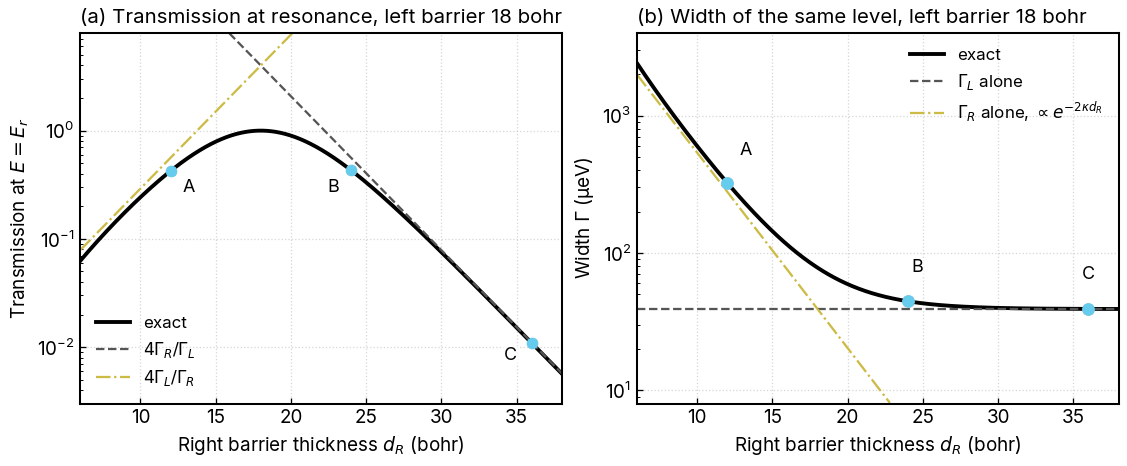

**Panel (a), points A and B.** An electron tunnels through a model well between two barriers. Suppose a calculated spectrum peaks at this height, and only the left barrier is known. Is the right barrier the thinner or the thicker of the two?

**Panel (a), the summit.** The peak height is $4\Gamma_L\Gamma_R/(\Gamma_L+\Gamma_R)^2$, where $\Gamma_L$ and $\Gamma_R$ are the level's leakage widths through the left and right barriers. It reaches one when they match. Swapping them changes nothing, so a height near 0.43 allows $\Gamma_R\approx7\Gamma_L$ or $\Gamma_R\approx\Gamma_L/7$.

**Panel (b), dashed line.** Read $\Gamma_L$ here. The total width, $\Gamma_L+\Gamma_R$, must then be about $8\Gamma_L$ if the right barrier is thinner, or $\tfrac87\Gamma_L$ if it is thicker. Work out both and find them among the blue points.

**Panel (b), height of B.** This sets the energy step. Calculate transmission every 5 µeV across the peak and take its full width at half maximum: even the narrower candidate gets about nine steps. In an experiment, thermal smearing that widened B's line to A's width would keep its area, so the peak would fall below 0.1.

**Panel (a), slopes at A and B.** For a check that needs no value of $\Gamma_L$, thicken the right barrier by 1 bohr and recalculate the peak. Which candidate transmits *more*?